# Profile and line energy of a step in a growth spiral

## Problem

A phase-field model describes a growth spiral on the basal plane of wurtzite GaN at 1000 K. The field $\phi$ is the surface height in units of one step height, so terraces lie at integer $\phi$. The free energy per unit area is

$$
f=H\left[\frac{W^2}{2}\,|\nabla\phi|^2+\frac{1-\cos(2\pi\phi)}{2\pi}\right].
$$

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 1000 K | given |
| Length in the gradient term | $W$ | 5 nm | given |
| Supersaturation of adatoms | $\sigma$ | 0.005 | given |
| Energy scale at this temperature | $H$ | 0.1 eV/nm² | assumed |
| Surface area per growth unit | $a_s$ | 0.09 nm² | assumed |

The supersaturation is defined by $n/n_{\rm eq}=1+\sigma$, where $n$ is the adatom density and $n_{\rm eq}$ its value in equilibrium with a straight step. The adatoms form a dilute ideal gas of a single effective growth species.

Find:

1. the equilibrium profile of a straight step and its width between $\phi=1/10$ and $\phi=9/10$;
2. the line energy $\gamma$, meaning the free energy per unit length of step;
3. the radius above which a curved piece of the spiral arm lowers the free energy by advancing.

Because $H$ and $a_s$ are assumed, the line energy and the radius belong to this model, not to GaN as a material.

## Solution

### Step 1: Reduce the step to one dimension

Take a straight piece of the arm along $y$. Then $\phi$ depends on $x$ alone, with $\phi\to0$ on the lower terrace ($x\to-\infty$) and $\phi\to1$ on the upper terrace ($x\to+\infty$). Put the origin where $\phi=1/2$.

The identity $1-\cos(2\pi\phi)=2\sin^2(\pi\phi)$ turns the free energy per unit length into

$$
\gamma[\phi]=H\int_{-\infty}^{\infty}\left[\frac{W^2}{2}\phi'^2+\frac{\sin^2(\pi\phi)}{\pi}\right]dx .
$$

Both terraces have zero energy density, so this integral is the excess due to the step. Its unit is (eV/nm²) × nm = eV/nm.

**Pause and predict.** The gradient term favours a wide step and the periodic term a narrow one. Both terms are squares. What happens if you combine them into one square?

### Step 2: Complete the square

A cross term is left over:

$$
\gamma[\phi]=\frac H2\int_{-\infty}^{\infty}\left[W\phi'-\sqrt{\frac2\pi}\,\sin(\pi\phi)\right]^2dx
+HW\sqrt{\frac2\pi}\int_{-\infty}^{\infty}\sin(\pi\phi)\,\phi'\,dx .
$$

In the second integral, $\phi'\,dx=d\phi$. It therefore depends on the end values of $\phi$ and not on the path between them:

$$
\int_0^1\sin(\pi\phi)\,d\phi=\frac2\pi .
$$

The first integral cannot be negative. Every profile that joins the two terraces thus obeys

$$
\gamma[\phi]\ \ge\ HW\left(\frac2\pi\right)^{3/2}.
$$

**Pause and predict.** You now have a lower bound without having solved for the profile. Which equation must the profile satisfy to reach it?

### Step 3: Solve for the profile

The bound is reached when the square vanishes everywhere:

$$
W\phi'=\sqrt{\frac2\pi}\,\sin(\pi\phi).
$$

Separate the variables and integrate from the origin, where $\phi=1/2$:

$$
\int_{1/2}^{\phi}\frac{d\varphi}{\sin(\pi\varphi)}=\frac1\pi\ln\tan\frac{\pi\phi}{2}=\sqrt{\frac2\pi}\,\frac xW .
$$

Multiplication by $\pi$ gives $\ln\tan(\pi\phi/2)=\sqrt{2\pi}\,x/W$, and hence

$$
\boxed{\phi(x)=\frac2\pi\arctan\left[\exp\left(\frac{\sqrt{2\pi}\,x}{W}\right)\right]}
$$

This function has the required limits 0 and 1, so the bound is attained:

$$
\boxed{\gamma=HW\left(\frac2\pi\right)^{3/2}}
$$

As a check on equilibrium, differentiate the first-order equation once and use it again to remove $\phi'$. The result is $W^2\phi''=\sin(2\pi\phi)$, which is the Euler–Lagrange equation of the original energy.

### Step 4: Find the width

**Pause and predict.** Will the width between $\phi=1/10$ and $\phi=9/10$ be smaller than $W$, equal to it or larger?

Solve the profile for position:

$$
x(\phi)=\frac{W}{\sqrt{2\pi}}\ln\tan\frac{\pi\phi}{2}.
$$

The two positions lie symmetrically about the origin, because $\tan(9\pi/20)=1/\tan(\pi/20)$. Their distance is

$$
w=\frac{2W}{\sqrt{2\pi}}\ln\cot\frac{\pi}{20}.
$$

With the data, $w$ = 1.47 × 5 nm = **7.35 nm**. The width is larger than $W$.

The profile is steepest at the origin and flattens towards both terraces, as the plot of $\phi(x)$ for $W$ = 5 nm shows. The vertical lines mark the positions where $\phi=1/10$ and $\phi=9/10$; the distance between them is the width $w$.

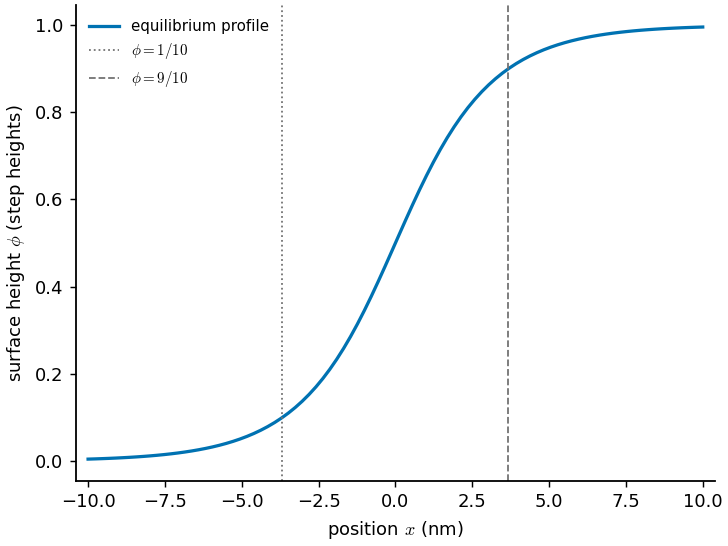

### Step 5: Evaluate the line energy

Insert the numbers with their units:

$\gamma$ = 0.508 × 0.1 eV/nm² × 5 nm = **0.254 eV/nm**.

**Pause and predict.** Replace the smooth profile by a straight ramp of length $\ell$. Must its energy lie above or below this value?

It must lie above, since the ramp also joins the two terraces but does not make the square vanish. Its slope is $1/\ell$, and the average of $1-\cos(2\pi\phi)$ over the ramp is 1, so

$$
\gamma_{\rm ramp}(\ell)=H\left(\frac{W^2}{2\ell}+\frac{\ell}{2\pi}\right).
$$

Setting the derivative with respect to $\ell$ to zero gives $\ell=\sqrt\pi\,W$ and $\gamma_{\rm ramp}=HW/\sqrt\pi$. The ratio to the equilibrium value is

$$
\frac{\gamma_{\rm ramp}}{\gamma}=\frac{\pi}{2\sqrt2},
$$

or 1.11. The best ramp lies above the bound, as required.

### Step 6: Bend the spiral arm

Now treat the arm as a sharp line that carries the straight-step energy $\gamma$ per unit length. The gradient term has no preferred direction in the surface, so $\gamma$ is the same for every orientation of the step.

Consider an arc of radius $r$ and fixed opening angle $\theta$, with the upper terrace on its inner side. When the arc advances outward by $dr$, two things change:

- its length grows by $\theta\,dr$, which costs $\gamma\theta\,dr$;
- it covers a new area $\theta r\,dr$, which takes up $\theta r\,dr/a_s$ growth units.

For a dilute ideal adatom gas, each unit that joins the crystal lowers the free energy by

$$
\Delta\mu=k_{\rm B}T\ln(1+\sigma).
$$

At 1000 K this is 0.430 meV.

**Pause and predict.** One contribution is proportional to $r$ and the other is not. Which one wins for a small arc?

The sum is

$$
dE=\theta\left(\gamma-\frac{\Delta\mu}{a_s}\,r\right)dr .
$$

For small $r$ the line energy wins and an advance costs free energy. The sign changes at

$$
\boxed{r_c=\frac{\gamma a_s}{k_{\rm B}T\ln(1+\sigma)}}
$$

The units are (eV/nm) × nm² / eV = nm. With the data,

$r_c$ = (0.254 eV/nm × 0.09 nm²) / (4.30 × 10⁻⁴ eV) = **53.2 nm**.

This radius is 7.23 times the step width $w$.

### Step 7: Test yourself

**Pause and predict.** A piece of the arm has a radius of 80 nm. Does it lower the free energy by advancing?

Divide $dE$ by the arc length $\theta r$ and by $dr$:

$$
\frac{1}{\theta r}\frac{dE}{dr}=\frac{\gamma}{r}-\frac{\Delta\mu}{a_s}.
$$

The value is −1.60 meV/nm². It is negative, so the advance lowers the free energy, in agreement with $r>r_c$.

## Answers

| Quantity | Formula | Value |
|---|---|---|
| Step width, $\phi=1/10$ to $9/10$ | $(2W/\sqrt{2\pi})\ln\cot(\pi/20)$ | 7.35 nm |
| Line energy | $HW(2/\pi)^{3/2}$ | 0.254 eV/nm |
| Critical radius of the arm | $\gamma a_s/[k_{\rm B}T\ln(1+\sigma)]$ | 53.2 nm |